# The Gaussian step in the instanton splitting and its first correction

## Model and conventions

We model a hydrogen atom trapped beside an oxygen interstitial in niobium as a mass $m$ that moves along one coordinate $x$ between two equivalent sites at $x=\pm a$. The lattice is taken as rigid, and the potential as a quartic double well of barrier height $V_b$:

$$V(x)=V_b\left(\frac{x^2}{a^2}-1\right)^2,\qquad m\omega^2=\frac{8V_b}{a^2}.$$

Here $\omega$ is the angular frequency of small vibrations in either well. Tunnelling splits the lowest level into an even and an odd state, separated by $\Delta E$.

With $y=x/a$ the Hamiltonian contains one dimensionless parameter, $g$:

$$\frac{\hat H}{\hbar\omega}=-\frac g2\frac{d^2}{dy^2}+\frac{U(y)}{g},\qquad U=\frac{(y^2-1)^2}{8},\qquad g=\frac{\hbar}{m\omega a^2}. \tag{1}$$

We take $g\ll1$. The assumption to be examined is that the fluctuations around a tunnelling path are Gaussian.

## Where the assumption enters

The amplitude $\langle -a|e^{-\hat HT/\hbar}|a\rangle$ is a sum over paths in imaginary time $\tau$, of total duration $T$. Each path has the weight $e^{-S/\hbar}$. With $\theta=\omega\tau$ and a dot for $d/d\theta$, the action is

$$\frac S\hbar=\frac1g\int\left(\tfrac12\dot y^2+U\right)d\theta .$$

The path of least action between the wells is the instanton, or kink, $y_k=\pm\tanh(\theta/2)$. Its action $S_0$ is given by

$$s\equiv\frac{S_0}{\hbar}=\frac{2}{3g}=\frac{16V_b}{3\hbar\omega}.$$

Let $K$ be the weight of one kink per unit time, including the fluctuations around it. A path from $a$ to $-a$ contains an odd number $n$ of kinks of alternating direction. For $K\ll\omega$ their mean spacing $1/K$ far exceeds their width $1/\omega$, and we treat them as an independent, dilute gas. Integration over their ordered positions gives $T^n/n!$, so for $\omega T\gg1$

$$\langle -a|e^{-\hat HT/\hbar}|a\rangle\propto e^{-E_wT/\hbar}\sum_{n\ \mathrm{odd}}\frac{(KT)^n}{n!}=e^{-E_wT/\hbar}\sinh KT,$$

where $E_w$ is the ground energy of one well without tunnelling. The two exponentials in the sinh identify the levels $E_w\mp\hbar K$, and therefore

$$\Delta E=2\hbar K. \tag{2}$$

To evaluate $K$, write a path near one kink as $y=y_k+\sqrt g\,\eta$. The term linear in $\eta$ vanishes because the action is stationary, leaving

$$\frac S\hbar=s+\frac12\int\left[\dot\eta^2+\frac{3y_k^2-1}{2}\eta^2\right]d\theta+\frac{\sqrt g}{2}\int y_k\eta^3\,d\theta+\frac g8\int\eta^4\,d\theta .$$

**The Gaussian assumption drops the last two terms.** It leads to $E_w=\hbar\omega/2$ and to the instanton formula

$$\Delta E_0=2\hbar K_0,\qquad K_0=\omega\sqrt{\frac{6s}{\pi}}\,e^{-s}, \tag{3}$$

whose prefactor is derived below together with its correction.

The dropped terms carry the factors $\sqrt g$ and $g$. Odd powers of $\eta$ average to zero in a Gaussian integral, so restoring these terms multiplies $K_0$ by a series in whole powers of $g$. Equation (2) does not depend on how $K$ is evaluated. We can therefore find the series by calculating $\Delta E$ from the Schrödinger equation.

## Deriving the first correction

### Step 1: express the splitting at the barrier top

Let $\phi_e$ and $\phi_o$ be the even and odd states, with energies $\epsilon_e$ and $\epsilon_o$ in units of $\hbar\omega$. Multiply the Schrödinger equation of each by the other function, subtract, and integrate over $y>0$. Since $\phi_o(0)=0$,

$$(\epsilon_o-\epsilon_e)\int_0^\infty\phi_e\phi_o\,dy=\frac g2\,\phi_e(0)\,\phi_o'(0).$$

We keep powers of $g$ and drop relative corrections that are exponentially small in $1/g$, since these add nothing to a power series. In the right-hand well both states then equal one function $\psi(y)$, which is centred on $y=1$ and decays into the barrier. Near $y=0$, symmetry gives $\phi_{e,o}=\psi(y)\pm\psi(-y)$. Hence

$$\frac{\Delta E}{\hbar\omega}=\frac{2g\,\psi(0)\,\psi'(0)}{N},\qquad N=\int_{\text{right well}}\psi^2\,dy. \tag{4}$$

We need the amplitude at the barrier top, the slope there and the norm, each to relative order $g$.

### Step 2: solve for the tail of the wavefunction

Put $\psi=e^{-W/g}$. The Schrödinger equation for the Hamiltonian (1), with eigenvalue $\epsilon$, becomes

$$W'^2-gW''=2U-2g\epsilon .$$

Insert $W=W_0+gW_1+g^2W_2+\dots$ and $\epsilon=\epsilon_0+g\epsilon_1+\dots$, and collect powers of $g$:

$$W_0'^2=2U,\qquad 2W_0'W_1'-W_0''=-2\epsilon_0,\qquad 2W_0'W_2'+W_1'^2-W_1''=-2\epsilon_1 .$$

The root that makes $\psi$ peak at $y=1$ is $W_0'=(y^2-1)/2$. It vanishes at that point, so a finite $W_1'$ requires $\epsilon_0=1/2$, and a finite $W_2'$ then requires $\epsilon_1=-1/4$. This leaves

$$W_1'=\frac1{1+y},\qquad W_2'=\frac{y+3}{2(1+y)^3}.$$

Integrate with the convention $\psi(1)=1$, writing $u=y-1$:

$$W_0=\frac{u^2}{2}+\frac{u^3}{6},\qquad W_1=\ln\frac{1+y}{2},\qquad W_2=\frac38-\frac1{2(1+y)}-\frac1{2(1+y)^2}.$$

At $y=0$ these equal $1/3$, $-\ln2$ and $-5/8$. The slopes there are $W_0'=-1/2$ and $W_1'=1$. Thus

$$\psi(0)^2=4e^{-s}\left(1+\frac{5g}{4}+\dots\right),\qquad \frac{\psi'(0)}{\psi(0)}=\frac1{2g}\,(1-2g+\dots). \tag{5}$$

### Step 3: normalise

Near the minimum,

$$\psi^2=e^{-u^2/g}\,e^{-u^3/3g}\left(1+\frac u2\right)^{-2}e^{-2gW_2-\dots}.$$

The first factor confines $u$ to order $\sqrt g$. Because $W_2$ vanishes at $u=0$, the last factor first affects $N$ at relative order $g^2$. Expanding the two middle factors and discarding odd powers of $u$, which integrate to zero, gives

$$N=\int_{-\infty}^{\infty} e^{-u^2/g}\left(1+\frac{3u^2}{4}+\frac{u^4}{3g}+\frac{u^6}{18g^2}+\dots\right)du .$$

The Gaussian averages of $u^2$, $u^4$ and $u^6$ are $g/2$, $3g^2/4$ and $15g^3/8$, so

$$N=\sqrt{\pi g}\left(1+\frac{35g}{48}+\dots\right). \tag{6}$$

### Step 4: combine

Insert (5) and (6) into (4). The leading factor is $4e^{-s}/\sqrt{\pi g}=2\sqrt{6s/\pi}\,e^{-s}$, which is equation (3). The terms of order $g$ add to

$$\left(\frac54-2-\frac{35}{48}\right)g=-\frac{71}{48}\,g .$$

With $g=2\hbar/3S_0$ the result is

$$\boxed{\Delta E=2\hbar\omega\sqrt{\frac{6S_0}{\pi\hbar}}\;e^{-S_0/\hbar}\left[1-\frac{71}{72}\frac{\hbar}{S_0}+O\!\left(\frac{\hbar^2}{S_0^2}\right)\right]} \tag{7}$$

Its premises are one coordinate, a rigid lattice, a symmetric quartic well and $S_0\gg\hbar$. The last of these also ensures $K_0\ll\omega$.

## Size of the correction for the O–H model

Take an assumed half-distance $a$ = 0.6 Å between the sites and an assumed barrier $V_b$ = 250 meV. The results below belong to this model and are not measured properties of niobium. We use the same potential for hydrogen (1.008 amu) and deuterium (2.014 amu).

In the table, $\Delta E_1$ is equation (7) through its first correction. The value $\Delta E_{\rm num}$ comes from diagonalising the Hamiltonian (1) on a uniform grid, without expanding in $g$. Errors are relative to $\Delta E_{\rm num}$.

| Quantity | H | D |
|---|---|---|
| $\hbar\omega$ (meV) | 152 | 107 |
| $s=S_0/\hbar$ | 8.78 | 12.4 |
| Diluteness $K_0/\omega$ | 6.27 × 10⁻⁴ | 1.97 × 10⁻⁵ |
| First correction $-71/(72s)$ (%) | −11.2 | −7.94 |
| $\Delta E_0$ (meV) | 0.190 | 0.00424 |
| $\Delta E_1$ (meV) | 0.169 | 0.00390 |
| $\Delta E_{\rm num}$ (meV) | 0.167 | 0.00388 |
| Error of $\Delta E_0$ (%) | 14.0 | 9.19 |
| Error of $\Delta E_1$ (%) | 1.21 | 0.520 |

The Gaussian formula overestimates both splittings, and the first correction reduces the error by more than a factor of ten for each isotope.

The diagonalisation also checks the coefficient. Evaluating $s\,(1-\Delta E_{\rm num}/\Delta E_0)$ at $s=10$, $15$ and $20$ and extrapolating quadratically in $1/s$ to zero gives 0.989, against $71/72$ = 0.986.

## Consequences

**A dilute gas does not guarantee an accurate prefactor.** The ratio $K_0/\omega$ falls exponentially with $s$, whereas the correction falls as $1/s$. For hydrogen in this model the correction is more than a hundred times $K_0/\omega$. The ratio $K_0/\omega$ drops below 1 % at $s$ = 5.81, but the correction does not reach that level until $s$ = 98.6.

The relative size of the first correction, $71/(72s)$, is plotted against $s$ on a logarithmic vertical scale, together with the diluteness $K_0/\omega$; both depend on $s$ alone, and vertical lines mark hydrogen and deuterium. The points are $1-\Delta E_{\rm num}/\Delta E_0$ from the diagonalisations above, and they follow the first correction closely. They stay well above the 1 % level over the whole range, while $K_0/\omega$ falls many orders of magnitude below it.

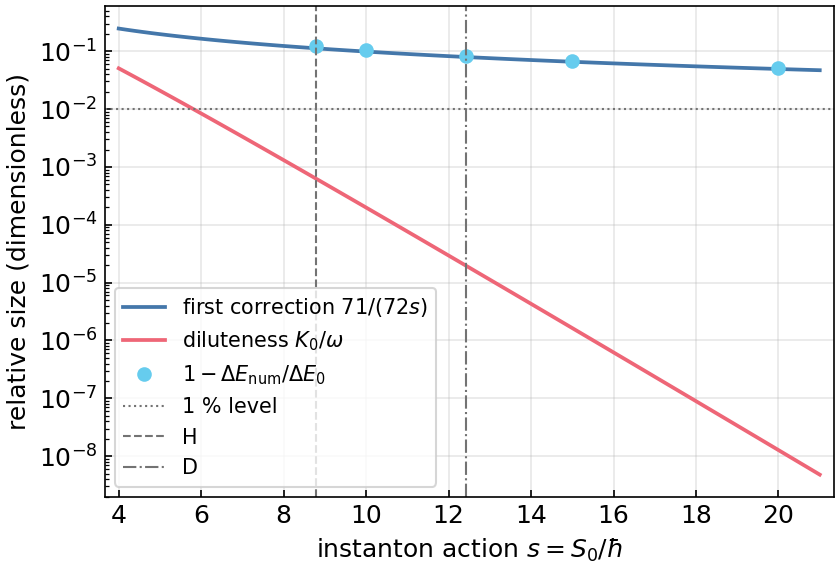

**A fitted barrier is less affected than the splitting.** At fixed $m$ and $a$, both $\omega$ and $s$ scale as $\sqrt{V_b}$. Equation (3) then gives

$$\frac{d\ln\Delta E_0}{d\ln V_b}=\frac{3-2s}{4},$$

which equals −3.64 for hydrogen. Solving equation (3) for the barrier that reproduces $\Delta E_{\rm num}$ returns 259 meV in place of the model's 250 meV. The Gaussian assumption thus turns an error of 14 % in the predicted splitting into an overestimate of 3.6 % in the extracted barrier.